Dear colleague,

Displacing the nucleus of a free atom costs no energy, yet a calculation in a truncated set of the undisplaced atom's states can return a nonzero force constant. From this spurious constant you can read both the nuclear charge and the reach of the basis. Here are three such values for a one-electron atom, made for the exercise and rounded to three figures.

| Run | States of the undisplaced atom in the basis | Force constant (N/m) |
|---|---|---|
| A | ground state alone | 2080 |
| B | all bound states | 1930 |
| C | all bound states, and the continuum up to a kinetic energy $\varepsilon_c$ | 515 |

Take their errors as independent, each with a relative standard deviation $\eta$ of 0.5 %. We want the nuclear charge $Z$, the cutoff $\varepsilon_c$, and the shares that bound and continuum states have in cancelling the force constant.

**Premises**

I use atomic units, in which the unit of force constant is $E_h/a_0^2=$ 1557 N/m. The electrons are nonrelativistic, there is no external field, and the nucleus is a point charge clamped at $(X,0,0)$. The Hamiltonian $H(X)$ depends on $X$ through the electron–nucleus attraction

$$V=\sum_i v(\mathbf r_i-X\mathbf e_x),\qquad v(\mathbf r)=-\frac Zr .$$

I write $V_X$ and $V_{XX}$ for its derivatives at $X=0$. The *crude adiabatic basis* consists of the eigenstates $|j\rangle$ of $H(0)$, used unchanged at every $X$. The ground state $|0\rangle$ is an S state without spatial degeneracy, with real wave function $\psi$ and electron density $\rho$. The excitation energies are $\omega_j=E_j-E_0>0$, and sums over $j$ include integration over the continuum. For now the number of electrons is arbitrary.

**The sum rule**

Keep the ground state and a set $\mathcal B$ of excited states. The term linear in $X$ vanishes because $\rho$ is spherical, so second-order perturbation theory gives the energy $E_0+\tfrac12KX^2$, with

$$K=\langle0|V_{XX}|0\rangle-2\sum_{j\in\mathcal B}\frac{|\langle j|V_X|0\rangle|^2}{\omega_j}.\tag{1}$$

In the spherical average $\partial^2v/\partial x^2$ becomes $\tfrac13\nabla^2v$, and $\nabla^2v=4\pi Z\,\delta(\mathbf r)$. The first term is therefore

$$K_0=\Big\langle\sum_i\frac{\partial^2V}{\partial x_i^2}\Big\rangle=\frac{4\pi}{3}Z\rho(0).\tag{2}$$

For the second term, introduce $D=\sum_i\partial/\partial x_i$. Moving the nucleus and all electrons together leaves $H$ unchanged, so $V_X=-[D,H]$. Acting on the ground state, this gives

$$V_X\psi=(H-E_0)D\psi,\qquad \langle j|V_X|0\rangle=\omega_j\langle j|D|0\rangle.\tag{3}$$

One factor $\omega_j$ cancels the denominator in (1). Since $\langle0|D|0\rangle=0$, completeness turns the sum over all excited states into a single integral over the electron coordinates:

$$2\sum_{j\ne0}\frac{|\langle j|V_X|0\rangle|^2}{\omega_j}=2\int(D\psi)\,V_X\psi=\int V_X\,D(\psi^2).$$

Integrating by parts and using $DV_X=-V_{XX}$, we obtain the translation sum rule

$$2\sum_{j\ne0}\frac{|\langle j|V_X|0\rangle|^2}{\omega_j}=\langle0|V_{XX}|0\rangle=\frac{4\pi}{3}Z\rho(0).\tag{4}$$

Thus $K=0$ in the complete basis. No term of the sum is negative, so in a truncated basis $K$ equals the part of (4) that was left out.

**Lines and continuum of a one-electron atom**

For the 1s state $\rho(0)=Z^3/\pi$, and hence $K_0=4Z^4/3$. The commutator $[H,x]=-D$ and (3) give $\langle j|V_X|0\rangle=-\omega_j^2\langle j|x|0\rangle$. Each term on the left of (4) is then $f_j\omega_j^2$, where $f_j=2\omega_j|\langle j|x|0\rangle|^2$ is the absorption oscillator strength. The sum is the second moment of the absorption spectrum.

The line 1s → $n$p has $\omega_n=\tfrac12Z^2(1-n^{-2})$. A continuum state of kinetic energy $\varepsilon=\tfrac12Z^2\kappa^2$ has $\omega=\tfrac12Z^2(1+\kappa^2)$. The standard Coulomb oscillator strengths are

$$f_n=\frac{2^8n^5(n-1)^{2n-4}}{3(n+1)^{2n+4}},\qquad \frac{df}{d\kappa}=\frac{2^8\,\kappa\,e^{-4\arctan(\kappa)/\kappa}}{3(1+\kappa^2)^4\,(1-e^{-2\pi/\kappa})}.$$

Multiplying by $\omega^2/K_0$ gives the share $w_n$ of each line and the share $g(\kappa)\,d\kappa$ of each slice of continuum:

$$w_n=\frac{16\,n\,(n-1)^{2n-2}}{(n+1)^{2n+2}},\qquad g(\kappa)=\frac{8\kappa\,e^{-4\arctan(\kappa)/\kappa}}{(1+\kappa^2)^2}\left[1+\coth\frac{\pi}{\kappa}\right].\tag{5}$$

Neither contains $Z$. Define the bound share and the share lying above $\kappa$ by

$$b=\sum_{n=2}^\infty w_n,\qquad R(\kappa)=\int_\kappa^\infty g(\kappa')\,d\kappa' .$$

The 2p state supplies 4.39 % of the sum, and all bound states together supply $b=$ 6.77 %. The continuum integral gives $R(0)=$ 93.23 %, so that $b+R(0)=1$, as (4) requires. Our model for the three runs is

$$K_A=\tfrac43Z^4,\qquad K_B=(1-b)K_A,\qquad K_C=R(\kappa_c)K_A,\tag{6}$$

with $\varepsilon_c=\tfrac12Z^2\kappa_c^2$.

**The charge**

I propagate errors to first order and add independent contributions in quadrature; each ± below denotes one standard deviation. Run A gives $Z=(3K_A/4)^{1/4}$, so

$$\delta\ln Z=\tfrac14\,\delta\ln K_A,\qquad \sigma_Z/Z=\eta/4 .$$

The result is $Z=$ 1.0005 ± 0.0013, which identifies the atom as hydrogen. The density at the nucleus scales as $K_A^{3/4}$ and so carries the relative error $3\eta/4$: it is $\rho(0)=$ 0.3188 ± 0.0012 in units of $a_0^{-3}$.

**The bound share**

Runs A and B give an estimate of $b$ that makes no use of (5), namely $\hat b=1-K_B/K_A$. Its variation is

$$\delta\hat b=(1-\hat b)(\delta\ln K_A-\delta\ln K_B),\qquad \sigma_b=\sqrt2\,\eta\,(1-\hat b).$$

The data yield $\hat b=$ 7.2 ± 0.7 %, within one standard deviation of the value from (5). This tests the model, because the predicted $b$ contains no adjustable parameter. The continuum takes the remaining 92.8 %, with the same absolute error. Since $\hat b$ comes from the difference of two nearby numbers, its relative error is 9.1 %, or 18 times that of a single reading.

**The cutoff**

Because $g>0$ for $\kappa>0$, the function $R$ falls monotonically from $1-b$ to zero. The equation $R(\kappa_c)=K_C/K_A$ therefore has one solution for any ratio between those limits. Our ratio is 0.248, and its solution is $\kappa_c=$ 8.63.

To carry the errors through, define the logarithmic slope

$$s=-\frac{d\ln R}{d\ln\kappa}\bigg|_{\kappa_c}=\frac{\kappa_c\,g(\kappa_c)}{R(\kappa_c)},$$

which here equals 0.832. Varying the last relation of (6) gives $s\,\delta\ln\kappa_c=\delta\ln K_A-\delta\ln K_C$. Run A enters $\varepsilon_c$ twice, through $Z$ and through $\kappa_c$, and these two contributions must be added before squaring:

$$\delta\ln\varepsilon_c=\Big(\frac12+\frac2s\Big)\delta\ln K_A-\frac2s\,\delta\ln K_C,$$

$$\frac{\sigma_\varepsilon}{\varepsilon_c}=\eta\sqrt{\Big(\frac12+\frac2s\Big)^2+\frac4{s^2}} .\tag{7}$$

The square root is 3.77, and $\varepsilon_c=$ 1.015 ± 0.019 keV.

If you now impose the integer value $Z=1$, then $K_0=4/3$ is known and run A drops out. Solving $R(\kappa_c)=3K_C/4$ gives $\varepsilon_c=$ 1.009 ± 0.012 keV, with the smaller relative error $2\eta/s$.

**What the inferred values mean**

The basis of run C reaches kinetic energies of 75 times the ionisation energy and still leaves about a quarter of $K_0$ uncancelled. The reason is the tail of (5). As $\kappa\to\infty$, $g\to8/(\pi\kappa^2)$ and $R\to8/(\pi\kappa)$, so that

$$K_C\simeq\frac{32\,Z^5}{3\pi\sqrt{2\varepsilon_c}} .$$

In this limit, halving the residual force constant takes four times the cutoff energy, and no finite cutoff removes it.

The residual force constant $K_C=R(\kappa_c)K_A$ is plotted against the cutoff $\varepsilon_c$ on logarithmic axes, with $Z=$ 1.0005 held fixed. It starts near the value of run B, where only bound states contribute to the cancellation, and falls to the 515 N/m of run C at $\varepsilon_c=$ 1015 eV. The curve approaches the $\varepsilon_c^{-1/2}$ asymptote slowly from below: at the cutoff of run C the asymptote is still 19 % too high.

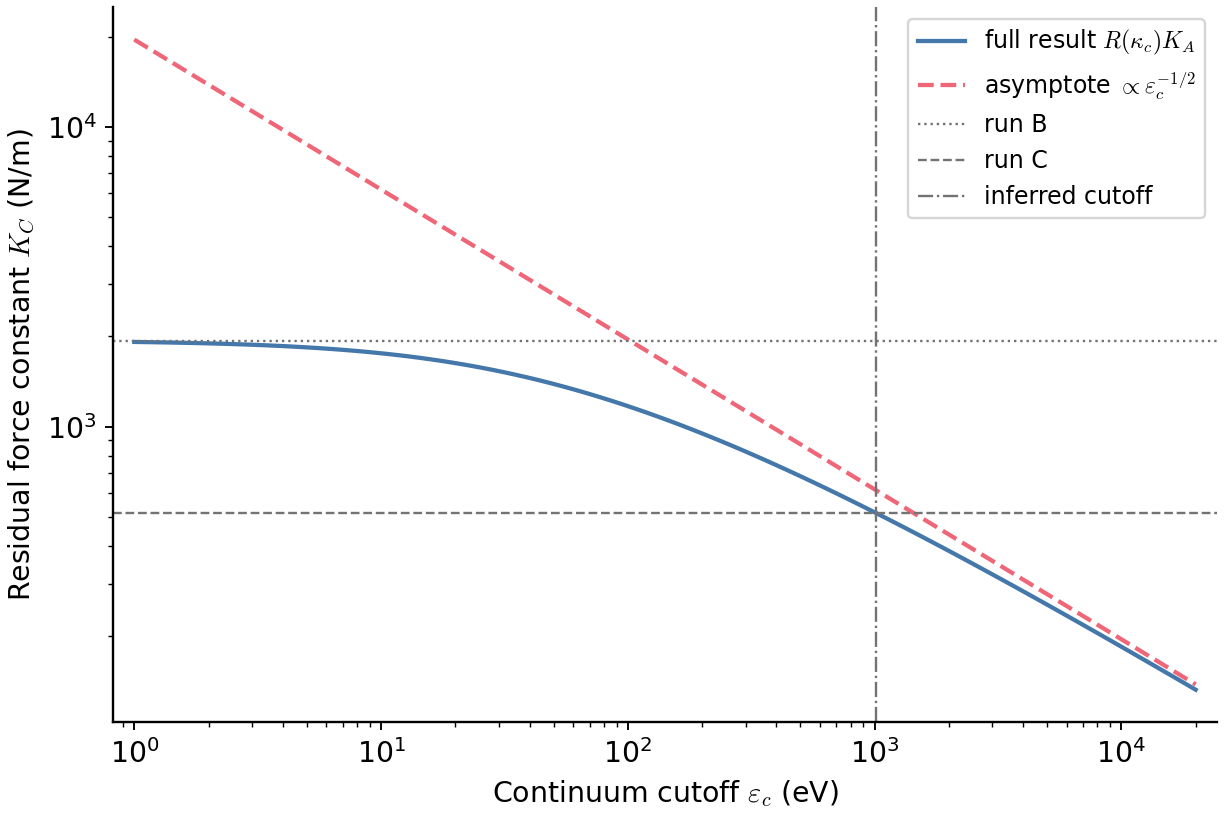

With all bound states and no continuum, a proton of mass $m_p$ in the harmonic well of run B would have a vibrational quantum $\hbar\sqrt{K_B/m_p}$ of 0.707 eV, although the atom is free. The Born–Oppenheimer state $\psi(\mathbf r-X\mathbf e_x)$ follows the nucleus and has the energy $E_0$ at every $X$. The crude basis has to rebuild its first-order change, $-X\,D\psi$, from fixed functions, and by (3) and (5) that takes the whole p continuum along with the bound p states.

The same division holds for the second moment of hydrogen's absorption spectrum. If you determine the density at the nucleus of hydrogen from $\rho(0)=\frac{3}{4\pi Z}\sum_jf_j\omega_j^2$, the entire Lyman series gives you 6.77 % of it. The other 93.23 % lies above the ionisation threshold.

With best regards,

your colleague in theory